# Inferring a sodium model potential from the Dirac dipole sum rule

## Problem

Model the Na valence electron as the 3s state $|0\rangle$ of

$$H=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2+V,\qquad V=-\frac{Ze^2}{4\pi\varepsilon_0a\,[\exp(r/a)-1]}.$$

Here $\boldsymbol\alpha$ and $\beta$ are the Dirac matrices, $m$ is the electron mass, and $V$ is an assumed local (Hulthén) potential. Define

$$S_\pm=\frac{2m}{3\hbar^2}\sum_{n\in\pm}(E_n-E_0)\,|\langle n|\mathbf r|0\rangle|^2$$

over all one-electron states of the positive or negative energy branch, including deeper bound levels and continua.

The following solver outputs are made for the exercise. Two basis sets both give the binding energy $B=mc^2-E_0$ as 5.14 eV, rounded within ±0.005 eV. Their sums are rounded within ±5 × 10⁻⁸:

| Basis | $S_+$ | $S_-$ |
|---|---|---|
| I | 0.9999712 | -0.9999741 |
| II | 0.9999759 | -0.9999759 |

Test their completeness, then infer the effective charge $Z$ and screening length $a$ with error bounds.

## Step 1: Test the basis

For local $V$, $[H,\mathbf r]=-i\hbar c\boldsymbol\alpha$, which commutes with $\mathbf r$. Inserting a complete set of states gives

$$S_++S_-=\frac{m}{3\hbar^2}\sum_{i=1}^3\langle0|[x_i,[H,x_i]]|0\rangle=0.$$

Basis I leaves −2.9 × 10⁻⁶, beyond the rounding bound of ±1 × 10⁻⁷, and fails. Basis II passes. Errors in the two sums could cancel, so passing is necessary but not sufficient. We assume that rounding is the sole error in basis II.

## Step 2: Extract the kinetic energy

The first commutator also gives

$$S_-=-\frac{2mc^2}{3}\sum_{n\in-}\frac{|\langle n|\boldsymbol\alpha|0\rangle|^2}{E_0-E_n}.$$

Assume $Ze^2/(4\pi\varepsilon_0\hbar c)\ll1$ and work to first order in $T/mc^2$, where $T=\langle p^2\rangle/2m$.

- **Numerators.** Over both branches they total $\boldsymbol\alpha\cdot\boldsymbol\alpha=3$. Within the positive branch $\boldsymbol\alpha$ acts as $\mathbf p/mc$, which leaves $3-2T/mc^2$ for the negative branch.
- **Denominators.** On the negative branch $H$ reduces to $-mc^2-p^2/2m+V$. To leading order $\boldsymbol\alpha|0\rangle$ has the spatial orbital of $|0\rangle$, so the weighted mean of $E_n$ is $-mc^2-T+\langle V\rangle$. With $E_0=mc^2+T+\langle V\rangle$, the mean gap is $2mc^2+2T$.

To this order,

$$S_-=-\frac{1-2T/3mc^2}{1+T/mc^2}\simeq-1+\frac{5T}{3mc^2}=-S_+.$$

Without the normalising factor, the negative branch thus contributes $-3\hbar^2/2m$ at leading order, cancelling the Thomas–Reiche–Kuhn value of the positive branch. The correction yields $T=\tfrac35mc^2(1-S_+)$, which is 7.39 eV for basis II.

## Step 3: Invert

Use atomic units, keeping $m$ visible for one derivative, and take $B$ at leading order from Hulthén's Schrödinger 3s level, bound for $2mZa>9$:

$$B=\frac m2\left(\frac Z3-\frac{3}{2ma}\right)^2.$$

The Hellmann–Feynman theorem gives $T=m\,\partial B/\partial m$, so at $m=1$

$$T=\frac12\left(\frac{Z^2}{9}-\frac{9}{4a^2}\right).$$

For $T>B$ the solution is

$$Z=\frac{3(T+B)}{\sqrt{2B}},\qquad a=\frac{3\sqrt{2B}}{2(T-B)}.$$

The data, $B$ = 0.189 and $T$ = 0.272 hartree, give the model parameters $Z$ = 2.247 and $a$ = 11.2 bohr, or 0.590 nm.

## Step 4: Propagate the errors

Logarithmic differentiation gives

$$\frac{\delta T}{T}=-\frac{\delta S_+}{1-S_+},$$

$$\frac{\delta Z}{Z}=\frac{T}{T+B}\frac{\delta T}{T}-\frac{T-B}{2(T+B)}\frac{\delta B}{B},$$

$$\frac{\delta a}{a}=-\frac{T}{T-B}\frac{\delta T}{T}+\frac{T+B}{2(T-B)}\frac{\delta B}{B}.$$

Rounding contributes 0.21% in $T$ and 0.097% in $B$. Adding magnitudes gives first-order bounds of ±0.003 on $Z$ and ±0.006 nm on $a$. The length has the larger relative error because it depends on the difference $T-B$.

In basis I, $S_+$ lies within 2.88 × 10⁻⁵ of the Thomas–Reiche–Kuhn value of 1, yet inverting it gives $a$ = 0.360 nm, more than ten error bounds away. The sum over both branches exposes this basis before any parameter is fitted.

The inferred screening length falls steeply as $1-S_+$ grows, so a difference of only 4.7 × 10⁻⁶ in $S_+$ between the two bases takes $a$ from 0.590 nm to 0.360 nm. The curve is the inversion of Step 3 with $T=\tfrac35mc^2(1-S_+)$ and $B$ held at 5.14 eV. It steepens towards the left, where $T$ approaches $B$.

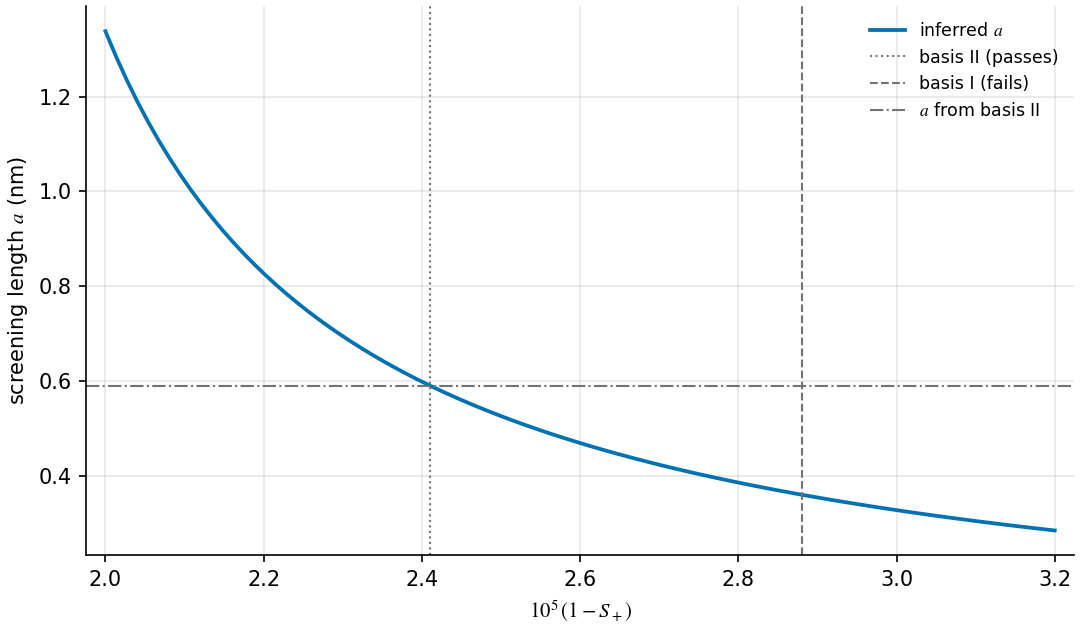

